\section*{Why does the equilibrium density fix $v-\mu$ at finite temperature?}

I am studying electrons in the grand canonical ensemble at a temperature $T>0$, with a fixed interaction. As I understand Mermin's theorem, the equilibrium density then determines the function $v(\mathbf r)-\mu$, and the grand potential is the minimum of a functional of the density. I do not see why the additive constant is determined, or where $T>0$ enters. Could someone break the proof into steps that I can try myself? I would also like to see what it says for a two-site Hubbard model with unequal site potentials: how do I get from the two site occupations back to the potentials?

\section*{Answer}

The theorem follows from one strict inequality for the relative entropy. Problems 1 to 5 build it up, and Problems 6 to 10 apply it to the dimer.

\paragraph{Conventions.} We work in Fock space, which contains all particle numbers, including the vacuum $|0\rangle$. The operator $\hat H_0$ is the kinetic energy plus the interaction. It conserves the particle number, annihilates the vacuum and, like the temperature, is held fixed unless stated otherwise. The external potential $v(\mathbf r)$ is a spin-independent potential energy, and $\hat n(\mathbf r)$ is the density operator summed over spin. Since $\hat N=\int\hat n$, the potential and the chemical potential enter $\hat K=\hat H-\mu\hat N$ through a single function:
\begin{equation}
u(\mathbf r)=v(\mathbf r)-\mu,\qquad \hat K_u=\hat H_0+\int u\,\hat n .
\end{equation}
Here $\int$ stands for $\int d^3r$, or for the sum over sites on a lattice. With $\tau=k_BT>0$ and $\beta=1/\tau$, the equilibrium state, the grand potential and the equilibrium density are
\begin{equation}\label{eq:eq}
\rho_u=\frac{e^{-\beta\hat K_u}}{Z},\qquad \Omega[u]=-\tau\ln Z,\qquad n_u=\mathrm{Tr}\,\rho_u\hat n ,
\end{equation}
where $Z=\mathrm{Tr}\,e^{-\beta\hat K_u}$. A state is a positive semidefinite operator of unit trace.

On a finite lattice all traces exist. In the continuum we assume that $Z$ is finite for each potential considered. We admit the states for which $\mathrm{Tr}\,\rho\hat H_0$, the entropy and $\int nu$ are finite for each of these potentials, and assume that the equilibrium states are among them. Functions that agree almost everywhere count as equal. By \eqref{eq:eq}, all eigenvalues of $\rho_u$ are strictly positive.

\subsection*{Problem 1. The relative entropy}

Let $\sigma$ be a state with strictly positive eigenvalues and $\rho$ any state. With the convention $0\ln0=0$, show that
\begin{equation}\label{eq:D}
D(\rho\|\sigma)\equiv\mathrm{Tr}\,\rho\,(\ln\rho-\ln\sigma)\ge0 ,
\end{equation}
with equality if and only if $\rho=\sigma$. The two states need not commute.

\paragraph{Solution.} Let $\rho$ have eigenvalues $p_i$ and orthonormal eigenvectors $|\psi_i\rangle$, and let $\sigma$ have $q_j$ and $|\chi_j\rangle$. Put $w_{ij}=|\langle\psi_i|\chi_j\rangle|^2$. Completeness of the two bases gives $\sum_iw_{ij}=\sum_jw_{ij}=1$, so that
\begin{equation}
D=\sum_{ij}w_{ij}\,p_i(\ln p_i-\ln q_j).
\end{equation}
The same sum rules give $\sum_{ij}w_{ij}(q_j-p_i)=1-1=0$. Adding this zero yields
\begin{equation}
D=\sum_{ij}w_{ij}\,q_j\,g(p_i/q_j),\qquad g(x)=x\ln x-x+1 .
\end{equation}
Since $g'(x)=\ln x$, the function $g$ falls from $g(0)=1$ to $g(1)=0$ and rises afterwards. Every term of the sum is therefore nonnegative.

If $D=0$, each pair $(i,j)$ has $w_{ij}=0$ or $p_i=q_j$. In either case
\begin{equation}
\langle\psi_i|\rho-\sigma|\chi_j\rangle=(p_i-q_j)\langle\psi_i|\chi_j\rangle=0 ,
\end{equation}
and hence $\rho=\sigma$. Conversely, $\rho=\sigma$ gives $D=0$ by the definition.

\subsection*{Problem 2. A minimum principle for states}

Show that $\rho_u$ is the unique minimiser of
\begin{equation}
\Phi_u[\rho]=\mathrm{Tr}\,\rho\,(\hat K_u+\tau\ln\rho),
\end{equation}
and that the minimum is $\Omega[u]$.

\paragraph{Solution.} Because $\rho_u$ has no zero eigenvalue, we can take the logarithm of \eqref{eq:eq} and solve for $\hat K_u$:
\begin{equation}\label{eq:log}
\hat K_u=\Omega[u]-\tau\ln\rho_u .
\end{equation}
Inserting this into $\Phi_u$ and using $\mathrm{Tr}\,\rho=1$ gives
\begin{equation}\label{eq:gibbs}
\Phi_u[\rho]=\Omega[u]+\tau D(\rho\|\rho_u).
\end{equation}
By Problem 1 the last term vanishes for $\rho=\rho_u$, and because $\tau>0$ it is strictly positive for every other state. No assumption about degeneracies of $\hat K_u$ was needed.

\subsection*{Problem 3. The state determines the potential}

Let $u_a=v_a-\mu_a$ and $u_b=v_b-\mu_b$ have the equilibrium states $\rho_a$ and $\rho_b$. Show that $\rho_a=\rho_b$ implies $u_a=u_b$, with no free constant.

\paragraph{Solution.} Equal states have equal logarithms. Subtract the two versions of \eqref{eq:log}. The operator $\hat H_0$ cancels because the interaction is the same, and what remains is
\begin{equation}\label{eq:diff}
\int(u_a-u_b)\,\hat n=\Omega[u_a]-\Omega[u_b],
\end{equation}
where the right side is a multiple of the identity on the whole Fock space.

Apply this to the vacuum. The left side gives zero, so $\Omega[u_a]=\Omega[u_b]$. Next apply it to a one-electron state with wave function $\phi$. The left side multiplies $\phi$ by $u_a-u_b$, so $(u_a-u_b)\phi=0$ for a dense set of $\phi$, or for each site orbital on a lattice. Therefore $u_a=u_b$.

The constant is fixed because \eqref{eq:diff} holds for several particle numbers at once. Adding a constant $c$ to $u$ multiplies the weight of each $j$-electron state, relative to the vacuum, by $e^{-\beta cj}$, and so changes the state. Adding the same constant to both $v$ and $\mu$ leaves $u$, and with it the state, unchanged.

\subsection*{Problem 4. The density determines the potential}

Let $u_a\ne u_b$, with equilibrium densities $n_a$ and $n_b$. Show that
\begin{equation}\label{eq:mono}
\int(n_a-n_b)\,\bigl[(v_a-\mu_a)-(v_b-\mu_b)\bigr]<0 ,
\end{equation}
and conclude that $n_a\ne n_b$.

\paragraph{Solution.} Use $\rho_a$ as a trial state for the potential $u_b$. The functionals $\Phi_{u_b}$ and $\Phi_{u_a}$ differ by their potential terms, and $\Phi_{u_a}[\rho_a]=\Omega[u_a]$. Equation \eqref{eq:gibbs} thus becomes
\begin{equation}\label{eq:cross}
\Omega[u_a]+\int n_a(u_b-u_a)=\Omega[u_b]+\tau D(\rho_a\|\rho_b).
\end{equation}
Write the same equation with $a$ and $b$ exchanged and add the two. The grand potentials cancel, leaving
\begin{equation}\label{eq:sum}
\int(n_a-n_b)(u_a-u_b)=-\tau\bigl[D(\rho_a\|\rho_b)+D(\rho_b\|\rho_a)\bigr].
\end{equation}
Problem 3 shows that $\rho_a\ne\rho_b$, and Problem 1 then makes both relative entropies strictly positive. This proves \eqref{eq:mono}.

If the two densities were equal, the integral in \eqref{eq:mono} would vanish. Hence, at fixed $T>0$ and fixed interaction, two different functions $v-\mu$ cannot have the same equilibrium density. This is the first half of Mermin's theorem.

\subsection*{Problem 5. A minimum principle for densities}

For a density $n$ that belongs to at least one admitted state, define
\begin{equation}\label{eq:F}
F_T[n]=\inf_{\rho\to n}\mathrm{Tr}\,\rho\,(\hat H_0+\tau\ln\rho),
\end{equation}
where the infimum runs over the states with that density. The definition contains neither $v$ nor $\mu$. Show that
\begin{equation}\label{eq:mermin}
\Omega[u]=\min_n\Bigl\{F_T[n]+\int n\,(v-\mu)\Bigr\},
\end{equation}
that the equilibrium density is a minimiser, and examine its uniqueness.

\paragraph{Solution.} All states with density $n$ have the same potential term $\int nu$. Taking the infimum of \eqref{eq:gibbs} over these states therefore gives
\begin{equation}\label{eq:gap}
F_T[n]+\int nu=\Omega[u]+\tau\inf_{\rho\to n}D(\rho\|\rho_u).
\end{equation}
The right side is at least $\Omega[u]$. For $n=n_u$ the state $\rho_u$ takes part in the search and makes $D$ zero. This proves \eqref{eq:mermin}, the second half of the theorem. It also shows that $\rho_u$ attains the infimum in \eqref{eq:F} for the density $n_u$, with the value
\begin{equation}\label{eq:Fval}
F_T[n_u]=\Omega[u]-\int n_uu .
\end{equation}

Now take $n\ne n_u$, and suppose that some state attains the infimum. That state differs from $\rho_u$, because its density differs, so the last term of \eqref{eq:gap} is strictly positive. The supposition holds for every equilibrium density $n_a$, as just shown, and then
\begin{equation}\label{eq:excess}
F_T[n_a]+\int n_au_b-\Omega[u_b]=\tau D(\rho_a\|\rho_b).
\end{equation}
On a finite lattice it holds for every density, since the states with given occupations form a compact set on which the trace in \eqref{eq:F} is continuous. The minimiser is thus unique among equilibrium densities in the continuum, and among all densities on a finite lattice.

\subsection*{Problem 6. The partition function of the dimer}

The asymmetric Hubbard dimer has hopping $t>0$, on-site repulsion $U\ge0$ and site potentials $v_1,v_2$:
\begin{equation}
\hat H_0=-t\sum_{s=\uparrow,\downarrow}\bigl(c^\dagger_{1s}c_{2s}+c^\dagger_{2s}c_{1s}\bigr)+U\sum_{i=1,2}\hat n_{i\uparrow}\hat n_{i\downarrow},
\end{equation}
and $\hat K=\hat H_0+u_1\hat n_1+u_2\hat n_2$, with $u_i=v_i-\mu$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$. Find the 16 eigenvalues of $\hat K$ and the partition function.

\paragraph{Solution.} Introduce the mean potential $\bar u=(u_1+u_2)/2$, the asymmetry $\Delta=u_2-u_1=v_2-v_1$, the mean electron number $N=n_1+n_2$ and the imbalance $m=n_1-n_2$. Then
\begin{equation}\label{eq:pair}
u_1n_1+u_2n_2=\bar uN-\tfrac12\Delta\,m .
\end{equation}
The empty dimer has eigenvalue $0$ and the full one $4\bar u+2U$. One electron of either spin sees a $2\times2$ matrix with diagonal elements $\bar u\mp\Delta/2$ and off-diagonal elements $-t$. Its eigenvalues are
\begin{equation}
\bar u\pm\varepsilon,\qquad\varepsilon=\sqrt{t^2+\Delta^2/4}.
\end{equation}
Three electrons amount to one hole of either spin, with diagonal elements $3\bar u+U\pm\Delta/2$ and off-diagonal elements of magnitude $t$. The eigenvalues are $3\bar u+U\pm\varepsilon$, each twice.

Two electrons have three triplet states at $2\bar u$ and three singlets at $2\bar u+E_k$. In the singlet basis $c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|0\rangle$, $(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow})|0\rangle/\sqrt2$, $c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle$, the $E_k$ are the eigenvalues of
\begin{equation}
M=\begin{pmatrix}U-\Delta&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta\end{pmatrix},
\end{equation}
that is, the roots of
\begin{equation}\label{eq:cubic}
P(E)=E\bigl[(E-U)^2-\Delta^2\bigr]-4t^2(E-U).
\end{equation}
They are distinct, because $M$ is symmetric and, for $t>0$, an eigenvector is fixed by its first component. Put $R=\sqrt{U^2+3\Delta^2+12t^2}$. The substitution $E=\frac23(U+R\cos\theta)$ turns $P=0$ into $R^3\cos3\theta=U(9\Delta^2-U^2-18t^2)$. In ascending order, $k=1,2,3$, the roots are
\begin{equation}
E_k=\frac23\Bigl(U+R\cos\frac{\varphi+2\pi k}{3}\Bigr),\qquad\varphi=\arccos\frac{U(9\Delta^2-U^2-18t^2)}{R^3}.
\end{equation}
With $z=e^{-\beta\bar u}$, the sum over all 16 states is
\begin{equation}\label{eq:Z}
Z=1+Q_1z+Q_2z^2+e^{-\beta U}Q_1z^3+e^{-2\beta U}z^4 ,
\end{equation}
where $Q_1=4\cosh\beta\varepsilon$ and $Q_2=3+\sum_ke^{-\beta E_k}$.

\subsection*{Problem 7. From potentials to occupations}

Find $N$ and $m$ as functions of $\bar u$ and $\Delta$, and state what \eqref{eq:mono} says about them.

\paragraph{Solution.} Regard \eqref{eq:cross} as a function of $u_b$. Its left side is a plane that lies nowhere below $\Omega[u_b]$ and touches it at $u_b=u_a$. For the dimer $\Omega$ is smooth, being the logarithm of the trace of a matrix exponential times $-\tau$. The plane is therefore the tangent plane, and $n_i=\partial\Omega/\partial u_i$. By \eqref{eq:pair} this means $N=z\,\partial\ln Z/\partial z$ and $m=2\tau\,\partial\ln Z/\partial\Delta$.

The second derivative formula needs $\partial\varepsilon/\partial\Delta=\Delta/(4\varepsilon)$ and the slopes of the singlet levels. Implicit differentiation of \eqref{eq:cubic} gives
\begin{equation}
s_k\equiv-2\frac{\partial E_k}{\partial\Delta}=\frac{-4\Delta E_k}{3E_k^2-4UE_k+U^2-\Delta^2-4t^2},
\end{equation}
whose denominator $P'(E_k)$ is nonzero because the roots are distinct. The results are
\begin{equation}\label{eq:N}
N=\frac{Q_1z+2Q_2z^2+3e^{-\beta U}Q_1z^3+4e^{-2\beta U}z^4}{Z},
\end{equation}
\begin{equation}\label{eq:m}
m=\frac1Z\Bigl[\frac{2\Delta\sinh\beta\varepsilon}{\varepsilon}\bigl(z+e^{-\beta U}z^3\bigr)+z^2\sum_ks_ke^{-\beta E_k}\Bigr],
\end{equation}
and the site occupations are $n_1=(N+m)/2$ and $n_2=(N-m)/2$.

For two different pairs of potentials, inequality \eqref{eq:mono} reads
\begin{equation}\label{eq:dmono}
(N_a-N_b)(\bar u_a-\bar u_b)-\tfrac12(m_a-m_b)(\Delta_a-\Delta_b)<0 .
\end{equation}
Thus $N$ strictly decreases with $\bar u$ at fixed $\Delta$, and $m$ strictly increases with $\Delta$ at fixed $\bar u$.

\subsection*{Problem 8. Which occupations occur?}

Show that $(u_1,u_2)\mapsto(n_1,n_2)$ maps the plane one-to-one onto the open square $0<n_i<2$, and express $F_T$ through $\Omega$.

\paragraph{Solution.} The map is one-to-one by Problem 4. Since $\rho_u$ has no zero eigenvalue, each of the eigenvalues $0,1,2$ of $\hat n_i$ has a positive probability, so the image lies inside the open square.

Conversely, choose a point $(n_1,n_2)$ of the open square and consider
\begin{equation}
G(u_1,u_2)=\Omega[u]-n_1u_1-n_2u_2 .
\end{equation}
As a trial state in Problem 2, take the pure state in which site $i$ is doubly occupied if $u_i<0$ and empty otherwise. Its entropy and its hopping energy vanish, and its interaction energy is at most $2U$. Hence $\Omega[u]\le2U+2\sum_i\min(u_i,0)$, and
\begin{equation}
G\le2U-\sum_i\min(n_i,\,2-n_i)\,|u_i| .
\end{equation}
Both coefficients of $|u_i|$ are positive, so $G\to-\infty$ in every direction. The smooth function $G$ then has a maximum. There $\partial\Omega/\partial u_i=n_i$, so the chosen occupations are the equilibrium occupations of the maximising potentials. Equation \eqref{eq:Fval} now gives
\begin{equation}\label{eq:leg}
F_T(n_1,n_2)=\max_{u_1,u_2}\bigl\{\Omega[u]-n_1u_1-n_2u_2\bigr\}.
\end{equation}

\subsection*{Problem 9. The theorem in numbers}

Take a model dimer with an assumed repulsion $U=4\,t$ at $\tau=0.5\,t$. Case A has $v_1=-1\,t$, $v_2=1\,t$ and $\mu=1\,t$. In case A$'$ both potentials and $\mu$ are raised by $1\,t$. In case B the potentials are raised by that amount and $\mu$ is kept. Case C has $v_1=-2\,t$, $v_2=2\,t$ and the $\mu$ of case A. Find the occupations, and check \eqref{eq:sum} and \eqref{eq:mermin}.

\paragraph{Solution.} Equations \eqref{eq:Z}, \eqref{eq:N}, \eqref{eq:m} and \eqref{eq:Fval} give the following values, with energies in units of $t$.
\begin{center}
\begin{tabular}{lrrrrrr}
case & $u_1$ & $u_2$ & $n_1$ & $n_2$ & $\Omega$ & $F_T$\\ \hline
A, A$'$ & $-2.0$ & $0$ & $1.0262$ & $0.6614$ & $-3.3390$ & $-1.2867$\\
B & $-1.0$ & $1.0$ & $0.8877$ & $0.3104$ & $-1.9014$ & $-1.3242$\\
C & $-3.0$ & $1.0$ & $1.1773$ & $0.3399$ & $-3.9384$ & $-0.7463$
\end{tabular}
\end{center}
Cases A and A$'$ have the same $u_i$, so the occupations cannot distinguish them. Case B differs from A by a constant in $u$, and $N$ falls from $1.688$ to $1.198$. Case C has the $\bar u$ of A and a larger $\Delta$, and $m$ rises from $0.365$ to $0.837$. Both changes have the sign required by \eqref{eq:dmono}.

For each pair of cases, let $L$ be the left side of \eqref{eq:sum}, formed from the occupations above. The relative entropies follow separately from \eqref{eq:D} and \eqref{eq:log} as traces of $16\times16$ matrices.
\begin{center}
\begin{tabular}{lrrr}
$a,b$ & $L/t$ & $\tau D(\rho_a\|\rho_b)/t$ & $\tau D(\rho_b\|\rho_a)/t$\\ \hline
A, B & $-0.4894$ & $0.2499$ & $0.2395$\\
A, C & $-0.4727$ & $0.2345$ & $0.2381$\\
B, C & $-0.5793$ & $0.2616$ & $0.3177$
\end{tabular}
\end{center}
In each row $L$ is negative, and the three entries add up to zero within rounding.

Finally, keep the potentials of case A and evaluate $F_T+u_1n_1+u_2n_2$ for the three pairs of occupations. Those of A give $-3.3390\,t$, those of B give $-3.0995\,t$, and those of C give $-3.1009\,t$. The equilibrium occupations give the lowest value. The two excesses are $\tau D(\rho_B\|\rho_A)$ and $\tau D(\rho_C\|\rho_A)$, as \eqref{eq:excess} states.

\subsection*{Problem 10. From occupations back to potentials}

Keep the $U$ and $\tau$ of Problem 9, and prescribe $n_1=1.3$ and $n_2=0.7$, so that $N=2$. (a) Find $u_1$, $u_2$ and $F_T$. (b) Find the potentials that give these occupations at $U=0$. (c) Show that the occupations cease to determine $\bar u$ in the limit $T\to0$.

\paragraph{Solution.} (a) Subtracting 2 from \eqref{eq:N} cancels the two-electron term, and the rest factorises:
\begin{equation}
N-2=\frac{\bigl(e^{-\beta U}z^2-1\bigr)\bigl(2+Q_1z+2e^{-\beta U}z^2\bigr)}{Z}.
\end{equation}
The second factor is positive. Hence $N=2$ is equivalent to $e^{-\beta U}z^2=1$, that is, to $\bar u=-U/2$, whatever the asymmetry. At this $\bar u$ the imbalance \eqref{eq:m} strictly increases with $\Delta$, and Problem 8 guarantees that it reaches the prescribed $m=0.6$. The single root is $\Delta=3.371\,t$, so that
\begin{equation}
v_1-\mu=-3.686\,t,\qquad v_2-\mu=-0.314\,t .
\end{equation}
These potentials are the maximiser in \eqref{eq:leg}, and the maximum is $F_T=-0.478\,t$.

(b) For $U=0$ the condition $N=2$ gives $\bar u=0$ and $z=1$. The roots of \eqref{eq:cubic} are $0$ and $\pm2\varepsilon$, so \eqref{eq:Z} reduces to $Z=4(1+\cosh\beta\varepsilon)^2$. Differentiating with respect to $\Delta$ gives
\begin{equation}
m=\frac{\Delta}{\varepsilon}\tanh\frac{\beta\varepsilon}{2}.
\end{equation}
The prescribed imbalance is reached at $\Delta=0.817\,t$, that is, at $u_1=-0.409\,t$ and $u_2=0.409\,t$. These are the Kohn--Sham potentials of the dimer, measured from the chemical potential: the potentials for which noninteracting electrons have the given occupations at the same temperature. They are unique by Problem 4 applied at $U=0$. They differ from those of part (a), so the premise of a fixed interaction cannot be dropped.

(c) Return to $U=4\,t$ and keep the $\Delta$ of part (a). As $T\to0$, the state $\rho_u$ tends to the projector on the lowest eigenvector of $\hat K$, if that eigenvector is nondegenerate. The lowest singlet has $E_1=-1.279\,t$ and so lies below the triplet. By the spectrum of Problem 6, its level $2\bar u+E_1$ lies below all one- and three-electron levels if
\begin{equation}
|\bar u+U/2|<b,\qquad b=U/2-\varepsilon-E_1=1.319\,t .
\end{equation}
It lies below the empty and the full dimer if $|\bar u+U/2|<(U-E_1)/2=2.640\,t$, which is the weaker condition. The matrix $M$ does not contain $\bar u$. Throughout an interval of width $2b$, therefore, the limiting state is one and the same singlet, and different potentials give the same two occupations.

At $\tau=0.5\,t$, by contrast, the other particle numbers have positive weights that depend on $\bar u$. Moving $\bar u$ from $-U/2$ to $-U/2+b/2$, inside that interval, lowers $N$ from 2 to $1.725$. At $T>0$ the two site occupations determine both $v_1-\mu$ and $v_2-\mu$.

Compared with its smooth fall at $\tau=0.5\,t$, the electron number $N$ approaches a staircase at the two lower temperatures shown, all plotted against $\bar u$ at fixed $U=4\,t$ and $\Delta=3.371\,t$. The plateau at $N=2$ forms between the marked values $\bar u=-U/2\pm b$, where the occupations cease to determine $\bar u$ as $T\to0$. By \eqref{eq:dmono} each curve still decreases strictly, even where its slope is too small to see.

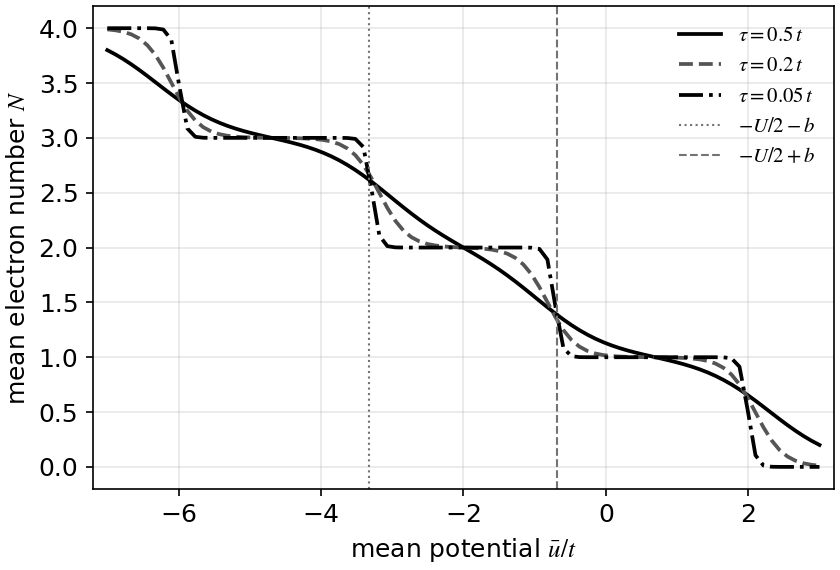

